# Back-diffusion recovery at a perfectly absorbing interface

Dear colleague,

The fraction of interface defects that survives a recovery period can be written in closed form when molecular hydrogen diffuses back to an interface that absorbs all of it. Let the stress last a time $t_s$, let the recovery last a time $t_r$, and put $x=t_r/t_s$. If the defect density grew as $t^n$ during stress, the surviving fraction is

$$
r(x)=(1+x)^n\,I_z\!\left(n+\tfrac12,\tfrac12\right),\qquad z=\frac{1}{1+x}. \tag{1}
$$

Here $I_z(a,b)=\frac{1}{B(a,b)}\int_0^z w^{a-1}(1-w)^{b-1}\,dw$ is the regularised incomplete beta function, and $B(a,b)=\Gamma(a)\Gamma(b)/\Gamma(a+b)$. The derivation follows, first for the stress and then for the recovery.

## Premises

Let $y\ge 0$ be the distance from the interface into the oxide, $c(y,t)$ the H$_2$ concentration, and $N(t)$ the number of interface defects per area.

1. **Bookkeeping.** At $t=0$ there are no defects and there is no mobile hydrogen. Each broken Si–H bond leaves one defect and releases one H atom. The mobile hydrogen is counted as H$_2$, and the amount held as free atoms is neglected. Hence
$$N(t)=2\int_0^\infty c(y,t)\,dy. \tag{2}$$
2. **Transport.** H$_2$ diffuses in one dimension in a half-space, without trapping, and with the same constant $D$ during stress and recovery.
3. **Stress.** Bond breaking and repair balance at the interface, with the supply $N_0$ of intact bonds treated as constant: $k_fN_0=k_rN\,h(t)$, where $h$ is the concentration of atomic H at the interface. Atoms and molecules are in equilibrium there, $h^2=\kappa\,c(0,t)$.
4. **Recovery.** At $t=t_s$ bond breaking stops. Every H$_2$ molecule that reaches the interface is absorbed and repairs two defects, so $c(0,t)=0$ for $t>t_s$.

## Step 1: the stress gives $n=1/6$

By (2), H$_2$ enters the oxide at the rate $\tfrac12\,dN/dt$ per area. One molecule per area released at the interface, with no further flux through it, has after a time $a$ the density

$$
g(y,a)=\frac{e^{-y^2/4Da}}{\sqrt{\pi Da}} .
$$

This function solves the diffusion equation, has zero slope at $y=0$ for $a>0$, and integrates to 1 over $y>0$. Diffusion is linear, so the contributions of all release times $s$ add:

$$
c(y,t)=\int_0^t \tfrac12 N'(s)\,g(y,t-s)\,ds. \tag{3}
$$

Take the trial form $N=At^n$ with $n>0$. At the interface, the substitution $s=t\sigma$ gives

$$
c(0,t)=\frac{nA}{2\sqrt{\pi D}}\int_0^t\frac{s^{n-1}}{\sqrt{t-s}}\,ds
=\frac{nA\,B(n,\frac12)}{2\sqrt{\pi D}}\;t^{\,n-1/2}.
$$

Eliminating $h$ from premise 3 yields

$$
N^2c(0,t)=K,\qquad K=\frac{1}{\kappa}\left(\frac{k_fN_0}{k_r}\right)^2 .
$$

The left side varies as $t^{3n-1/2}$ and the right side is constant. Therefore $n=1/6$, and the prefactor follows from

$$
A^3=\frac{12K\sqrt{\pi D}}{B(\frac16,\frac12)} .
$$

The reaction constants and $D$ enter the stress history through $A$. I keep $n>0$ general below, because the recovery calculation needs the power law and not its origin.

## Step 2: the survival of one molecule

Consider a molecule at depth $y_0$ when recovery begins. An image source of opposite sign at $-y_0$ makes the density vanish at $y=0$:

$$
G(y,t_r)=\frac{e^{-(y-y_0)^2/4Dt_r}-e^{-(y+y_0)^2/4Dt_r}}{\sqrt{4\pi Dt_r}} .
$$

Integrating over $y>0$ gives the probability that the molecule has not yet been absorbed,

$$
\int_0^\infty G\,dy=\operatorname{erf}\!\left(\frac{y_0}{\sqrt{4Dt_r}}\right).
$$

Now average this over the depth distribution $g(y_0,a)$ of hydrogen released a time $a$ before the end of stress. With $q=y_0/\sqrt{4Da}$ and $b=\sqrt{a/t_r}$, the average is

$$
P(b)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-q^2}\operatorname{erf}(bq)\,dq .
$$

Its derivative is elementary:

$$
\frac{dP}{db}=\frac4\pi\int_0^\infty q\,e^{-(1+b^2)q^2}\,dq=\frac{2}{\pi(1+b^2)} .
$$

Since $P(0)=0$,

$$
P=\frac2\pi\arctan\sqrt{\frac{a}{t_r}} . \tag{4}
$$

The diffusion coefficient has cancelled: it sets the depth reached during stress and the distance covered during recovery in the same way.

## Step 3: the sum over the stress history

Each absorbed molecule removes two defects and one molecule, so (2) continues to hold during recovery. The surviving defects are therefore twice the surviving H$_2$. By (3) and (4),

$$
r=\frac{N(t_s+t_r)}{N(t_s)}
=\frac{1}{At_s^n}\int_0^{t_s}nA\,s^{n-1}\,\frac2\pi\arctan\sqrt{\frac{t_s-s}{t_r}}\;ds .
$$

The prefactor $A$ cancels, and with it the reaction constants. Setting $u=(t_s-s)/t_s$,

$$
r(x)=\frac{2n}{\pi}\int_0^1(1-u)^{n-1}\arctan\sqrt{\frac ux}\;du . \tag{5}
$$

## Step 4: a differential equation for $r$

Integrate (5) by parts, using $n(1-u)^{n-1}du=-d(1-u)^n$. The boundary term vanishes at $u=0$ because the arctangent is zero there, and at $u=1$ because $n>0$. This leaves

$$
r(x)=\frac{\sqrt x}{\pi}\int_0^1\frac{(1-u)^n}{\sqrt u\,(x+u)}\,du . \tag{6}
$$

Next differentiate (5) with respect to $x$. For $x\ge x_0>0$ the derivative of the arctangent is bounded in magnitude by $1/(2x_0^{3/2})$, and the weight $(1-u)^{n-1}$ is integrable, so differentiation under the integral is allowed:

$$
r'(x)=-\frac{n}{\pi\sqrt x}\int_0^1\frac{(1-u)^{n-1}\sqrt u}{x+u}\,du . \tag{7}
$$

Combine (7) and (6) over a common factor:

$$
(1+x)r'-nr=-\frac{n}{\pi\sqrt x}\int_0^1\frac{(1-u)^{n-1}}{\sqrt u\,(x+u)}\Big[(1+x)u+x(1-u)\Big]du .
$$

The bracket equals $x+u$ and cancels the denominator. What remains is a beta integral:

$$
(1+x)r'-nr=-\frac{n\,B(n,\frac12)}{\pi\sqrt x}=-\frac{1}{B_n\sqrt x},\qquad B_n=B\!\left(n+\tfrac12,\tfrac12\right). \tag{8}
$$

The last equality uses $\Gamma(\frac12)=\sqrt\pi$ and $n\Gamma(n)=\Gamma(n+1)$: both $nB(n,\frac12)/\pi$ and $1/B_n$ equal $\Gamma(n+1)/[\sqrt\pi\,\Gamma(n+\frac12)]$.

## Step 5: integration

Multiply (8) by $(1+x)^{-n-1}$. The left side becomes a total derivative:

$$
\frac{d}{dx}\left[(1+x)^{-n}r\right]=-\frac{(1+x)^{-n-1}}{B_n\sqrt x}.
$$

From (5), $r\to0$ as $x\to\infty$, because the arctangent is at most $1/\sqrt x$ for $0\le u\le 1$. Integrating from $x$ to infinity gives

$$
(1+x)^{-n}r(x)=\frac1{B_n}\int_x^\infty\frac{d\xi}{(1+\xi)^{n+1}\sqrt\xi}.
$$

Substitute $w=1/(1+\xi)$, so that $\xi=(1-w)/w$ and $d\xi=-dw/w^2$. The limits become $z=1/(1+x)$ and 0, and

$$
(1+x)^{-n}r(x)=\frac1{B_n}\int_0^z w^{n-1/2}(1-w)^{-1/2}\,dw=I_z\!\left(n+\tfrac12,\tfrac12\right).
$$

This is (1). No approximation was made after the premises.

## Short and long recovery

For small $x$, (8) reads $r'\simeq-1/(B_n\sqrt x)$ to leading order. With $r(0)=1$,

$$
r\simeq1-\frac{2\sqrt x}{B_n}\qquad(x\to0).
$$

For large $x$, $z$ is small and the incomplete beta integral tends to $z^{n+1/2}/(n+\frac12)$. Hence

$$
r\simeq\frac{1}{(n+\frac12)B_n\sqrt x}\qquad(x\to\infty).
$$

Recovery thus begins as the square root of time, and the surviving fraction ends as the inverse square root, for every $n>0$. The exponent $n$ changes the coefficients.

## Numerical illustration: H$_2$ after 1000 s of stress

For $n=1/6$ the first argument of the beta function is $2/3$. Expanding $(1-w)^{-1/2}$ in powers of $w$ and integrating term by term gives a form suited to evaluation,

$$
r(x)=(1+x)^{1/6}\,\frac{z^{2/3}}{\frac23B(\frac23,\frac12)}\;{}_2F_1\!\left(\tfrac23,\tfrac12;\tfrac53;z\right),
$$

where ${}_2F_1$ is the Gauss hypergeometric function. With $t_s=$ 1000 s the model gives:

| Recovery time (s) | $x=t_r/t_s$ | Surviving fraction $r$ |
|---:|---:|---:|
| 1 | 0.00100 | 0.976 |
| 10 | 0.0100 | 0.925 |
| 100 | 0.100 | 0.777 |
| 1000 | 1 | 0.465 |
| 10000 | 10 | 0.178 |

Direct quadrature of (5) for a recovery as long as the stress gives 0.465114, and the closed form gives 0.465114. Half of the defects have been repaired after 798 s, which is shorter than the stress. If your measured threshold shift is proportional to $N$, these fractions are also the ratios of the shift after recovery to the shift at the end of stress. No value of $D$, $k_f$, $k_r$ or $\kappa$ is needed to compute them.

The surviving fraction falls gradually over several decades of recovery time and crosses one half shortly before the recovery has lasted as long as the stress. The curve is (1) with $n=1/6$ and $t_s=$ 1000 s, drawn against $t_r$ on a logarithmic axis, and the two straight lines mark the half-recovery point.

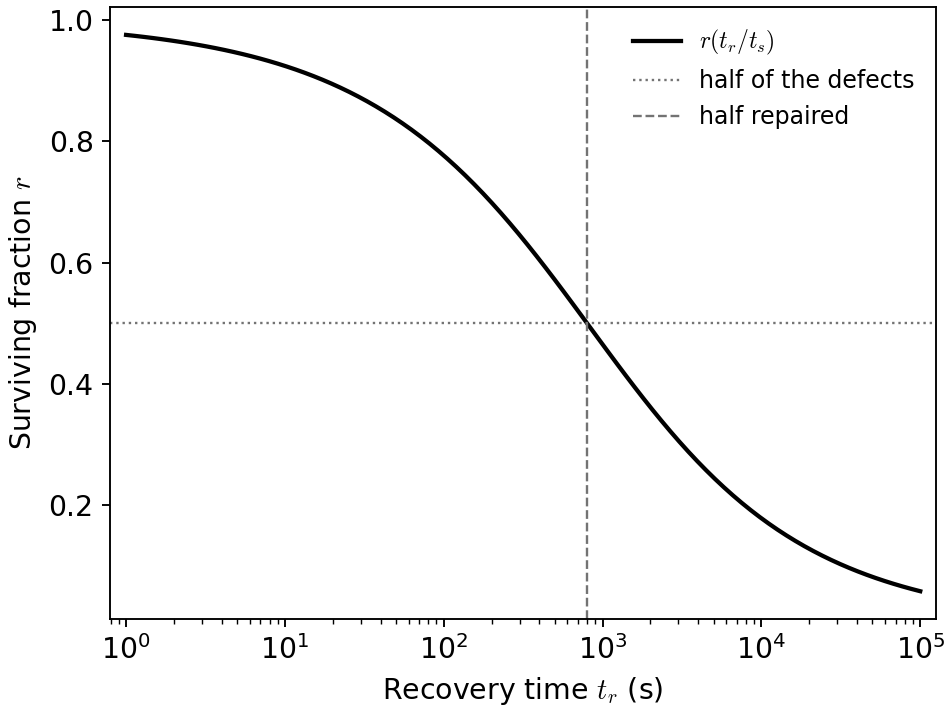

